# Tunnelling between grains when the barrier voltage fluctuates

I want the conductivity of a film in which large metallic grains are separated by thin insulating gaps. My premises are these.

- Each gap is a parallel-plate junction of area $A$, width $w$ and relative permittivity $\kappa$, with capacitance $C=\kappa\varepsilon_0A/w$.
- With no voltage across it, the barrier is a parabola of height $V_0$ (an energy) above the Fermi level, falling to the Fermi level at both faces.
- The junction voltage $v$ fluctuates classically at temperature $T$, and slowly enough for an electron to cross a static barrier.
- The charge on the faces is displaced charge in large grains, so I treat it as continuous. I omit the energy for charging a whole grain.

I write $e>0$ for the elementary charge, $m$ for the electron mass in the barrier and $k$ for Boltzmann's constant.

## Problem 1. The tilted barrier

**Find the height and width of the barrier when a voltage of magnitude $|v|$ lies across the gap.**

**Solution.** I follow an electron at the Fermi level of the side where its energy is higher. I put $x=0$ at that face, take that Fermi level as the zero of energy, and let $x$ increase towards the other side. The voltage lowers the potential energy linearly:

$$U(x)=4V_0\frac{x}{w}\left(1-\frac{x}{w}\right)-e|v|\frac{x}{w}.$$

The natural voltage scale is

$$v_c=\frac{4V_0}{e},\qquad \epsilon=\frac{|v|}{v_c}.$$

Substituting $e|v|=4V_0\epsilon$ and completing the square gives

$$U(x)=V_0(1-\epsilon)^2-\frac{4V_0}{w^2}\left[x-\frac{w(1-\epsilon)}{2}\right]^2 .$$

For $\epsilon<1$ the barrier is again a parabola. Its height is $V_0(1-\epsilon)^2$, and its width at the electron's energy is $w(1-\epsilon)$. At $\epsilon=1$ it vanishes. Reversing the sign of $v$ exchanges the two faces, and the original parabola is symmetric, so $|v|$ is all that enters.

## Problem 2. The transmission

**Find the WKB exponent for this barrier.**

**Solution.** I keep the exponential part of the WKB transmission,

$$D=\exp\left[-\frac{2}{\hbar}\int\sqrt{2mU(x)}\,dx\right],$$

with the integral taken between the two zeros of $U$. For a parabola of height $U_m$ and width $L$, the graph of $\sqrt{U}$ is half an ellipse with semi-axes $L/2$ and $\sqrt{U_m}$. Its area is $\pi L\sqrt{U_m}/4$. With $U_m=V_0(1-\epsilon)^2$ and $L=w(1-\epsilon)$,

$$D(\epsilon)=e^{-B(1-\epsilon)^2},\qquad B=\frac{\pi w\sqrt{2mV_0}}{2\hbar}\qquad(\epsilon<1).$$

One factor $1-\epsilon$ comes from the reduced width and the other from the square root of the reduced height. For $\epsilon\ge1$ no barrier is left, and I set $D=1$.

## Problem 3. The price of a fluctuation

**Find the probability density of $\epsilon$ and the temperature scale it contains.**

**Solution.** A voltage $v$ stores the energy $Cv^2/2$, so the Boltzmann distribution is

$$P(v)\propto e^{-Cv^2/2kT},\qquad \langle v^2\rangle=\frac{kT}{C}.$$

I define $T_1$ through the energy needed to remove the barrier completely:

$$kT_1=\frac{1}{2}Cv_c^2=\frac{1}{2}\,\frac{\kappa\varepsilon_0A}{w}\,\frac{16V_0^2}{e^2}=\frac{8\kappa\varepsilon_0AV_0^2}{e^2w}.$$

Then $Cv^2/2kT=\tau\epsilon^2$ with $\tau=T_1/T$. Both signs of $v$ give the same $\epsilon$, so the normalised density on $\epsilon\ge0$ is

$$p(\epsilon)=2\sqrt{\frac{\tau}{\pi}}\;e^{-\tau\epsilon^2}.$$

## Problem 4. The most effective fluctuation

**A small steady voltage is added to the fluctuating one. Find the exponent of the mean conductance.**

**Solution.** Let $I(v)$ be the junction current at instantaneous voltage $v$. I take its slope to be $I'(v)=G_0D(\epsilon)$, with $G_0$ independent of $v$ and $T$. If the steady part $u$ leaves the distribution of the fluctuating part unchanged, the mean current is $\langle I(u+v)\rangle$. Its slope at $u=0$ is the mean conductance

$$\langle G\rangle=G_0\langle D\rangle,\qquad \langle D\rangle=\int_0^\infty p(\epsilon)D(\epsilon)\,d\epsilon .$$

For $\epsilon<1$ the integrand carries the total exponent $-[\tau\epsilon^2+B(1-\epsilon)^2]$. The first term is the price of the voltage, and the second is the price of tunnelling. Completing the square,

$$\tau\epsilon^2+B(1-\epsilon)^2=(B+\tau)(\epsilon-\epsilon_*)^2+\frac{B\tau}{B+\tau},\qquad \epsilon_*=\frac{B}{B+\tau}.$$

I now define $T_0=T_1/B$, that is,

$$\frac{T_1}{T_0}=\frac{\pi w\sqrt{2mV_0}}{2\hbar}.$$

With $\tau=T_1/T$ and $B=T_1/T_0$ the two results become

$$\epsilon_*=\frac{T}{T+T_0},\qquad \frac{B\tau}{B+\tau}=\frac{T_1}{T+T_0}.$$

The cheapest combination therefore contributes

$$\boxed{\;\langle G\rangle\sim G_0\exp\left[-\frac{T_1}{T+T_0}\right]\;}$$

Since $0<\epsilon_*<1$ at every finite $T>0$, this best fluctuation lowers the barrier without removing it.

## Problem 5. What the sign $\sim$ means

**Carry out the average in full and find the limit in which the boxed exponent governs it.**

**Solution.** I split the integral at $\epsilon=1$. Below the split it is a Gaussian centred on $\epsilon_*$, and above it $D=1$. With $s=\sqrt{B+\tau}$, the distances from $\epsilon_*$ to the ends of the lower interval, multiplied by $s$, are $B/s$ and $\tau/s$. Hence

$$\langle D\rangle=\sqrt{\frac{T_0}{T+T_0}}\;e^{-T_1/(T+T_0)}\left[\operatorname{erf}\frac{\tau}{s}+\operatorname{erf}\frac{B}{s}\right]+\operatorname{erfc}\sqrt{\tau}.$$

The square root in front is $\sqrt{\tau/(B+\tau)}$ rewritten.

Now I let $B\to\infty$ at fixed $\theta=T/T_0$, so that $\tau=B/\theta$. Both arguments of erf grow as $\sqrt B$, and the bracket tends to 2. The last term is at most $e^{-B/\theta}$, which decays faster than $e^{-B/(1+\theta)}$. So

$$\lim_{B\to\infty}\frac{\ln\langle D\rangle}{B}=-\frac{1}{1+\theta},$$

and $B/(1+\theta)=T_1/(T+T_0)$. The sign $\sim$ thus means equality of the leading logarithm for an opaque barrier at fixed $T/T_0$.

There is also a check at fixed $B$. As $T\to0$ in this classical model, $\tau\to\infty$, the bracket tends to 1 and $\langle D\rangle\to e^{-B}$. That is tunnelling through the untilted barrier.

## Problem 6. From a plateau to activation

**Find the local activation energy of the boxed law, and how its exponent responds to the gap width.**

**Solution.** I define the activation energy as $E_a=-k\,d\ln\langle G\rangle/d(1/T)=kT^2\,d\ln\langle G\rangle/dT$. The boxed law gives

$$E_a=kT_1\left(\frac{T}{T+T_0}\right)^2=kT_1\epsilon_*^2=\frac{1}{2}C(\epsilon_*v_c)^2 .$$

So $E_a$ is the electrostatic energy of the most effective fluctuation. It tends to zero for $T\ll T_0$, where the exponent approaches $T_1/T_0$. It tends to $kT_1$ for $T\gg T_0$, where the exponent approaches $T_1/T$.

For the gap width I hold $A$, $V_0$, $\kappa$ and $m$ fixed. Then $T_1\propto1/w$, $B\propto w$ and $T_0\propto1/w^2$. Writing $X=T_1/(T+T_0)$, I get

$$\frac{d\ln X}{d\ln w}=-1+\frac{2T_0}{T+T_0}=\frac{T_0-T}{T_0+T}.$$

Below $T_0$ a wider gap raises the exponent, because tunnelling becomes harder. Above $T_0$ a wider gap lowers it, because the smaller capacitance permits larger voltage fluctuations.

## Problem 7. A granular titanium nitride film

**Apply the result to a model electrode film of titanium nitride grains separated by oxide-filled gaps.**

**Solution.** I place the grains on a simple cubic lattice of period $\ell$, give them no resistance, and make all junctions identical. Each junction is represented by its mean conductance. A field $F$ along a lattice axis puts $F\ell$ across each junction and drives the current $\langle G\rangle F\ell$ through each cell of area $\ell^2$. Therefore

$$\sigma=\frac{\langle G\rangle}{\ell}\sim\sigma_0\exp\left[-\frac{T_1}{T+T_0}\right],\qquad \sigma_0=\frac{G_0}{\ell}.$$

The parameters are assumed: $V_0=$ 0.1 eV, $w=$ 5 nm, $A=$ 25 nm² and $\kappa=$ 4. I also assume that $m$ is the free-electron mass. The steps are then:

- The capacitance is $C=$ 1.77 × 10⁻¹⁹ F, and the barrier vanishes at $v_c=$ 0.400 V.
- The tunnelling exponent without fluctuations is $B=$ 12.7.
- The energy to remove the barrier is $kT_1=$ 88.4 meV, so $T_1=$ 1030 K.
- Dividing by $B$ gives $T_0=$ 80.6 K.

At 300 K the root-mean-square voltage is $\sqrt{kT/C}=$ 0.153 V, while the most effective voltage is $\epsilon_*v_c=$ 0.315 V. The current is thus carried mainly by fluctuations larger than the typical one.

| $T$ (K) | $\epsilon_*$ | $T_1/(T+T_0)$ | $e^{-T_1/(T+T_0)}$ | full $\langle D\rangle$ | $E_a$ (meV) |
|---|---|---|---|---|---|
| 10 | 0.110 | 11.3 | 1.21 × 10⁻⁵ | 2.18 × 10⁻⁵ | 1.08 |
| 100 | 0.554 | 5.68 | 0.00341 | 0.00456 | 27.1 |
| 300 | 0.788 | 2.70 | 0.0675 | 0.0639 | 54.9 |

The column $E_a$ belongs to the exponential law. In all three rows that law and the full average agree within a factor of two. Between 10 K and 300 K the exponential law raises $\sigma$ by a factor of 5570, and the full average raises it by a factor of 2930.

The full average and the exponential law rise smoothly through $T_0$ and stay above the larger of the two limiting factors, $e^{-B}$ for tunnelling through the untilted barrier and $e^{-T_1/T}$ for removing it, which has a kink at $T_0$. All three are plotted against temperature for the film's parameters, $V_0=$ 0.1 eV, $w=$ 5 nm, $A=$ 25 nm² and $\kappa=$ 4.

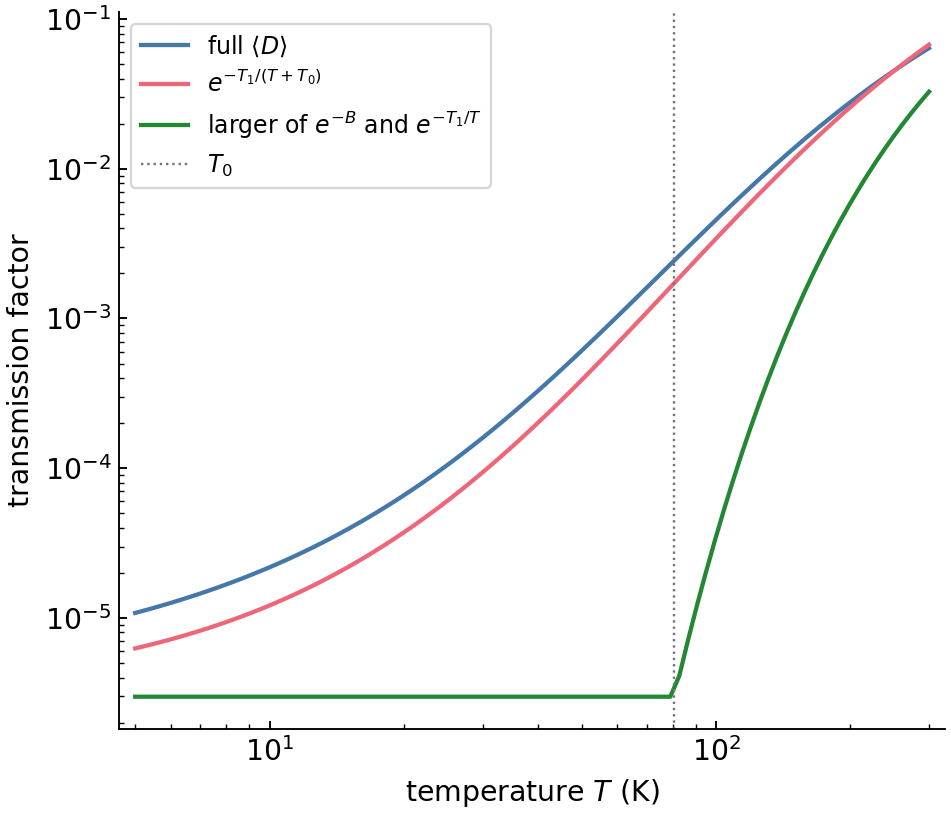

Finally I widen every gap to an assumed 6 nm and keep the other parameters. The exponent at 10 K rises from 11.3 to 13.0, while at 300 K it falls from 2.70 to 2.40. These opposite shifts follow from the sign of $T_0-T$ found in Problem 6. In this model film, the wider gap therefore strengthens the temperature dependence of the exponential law between the two temperatures.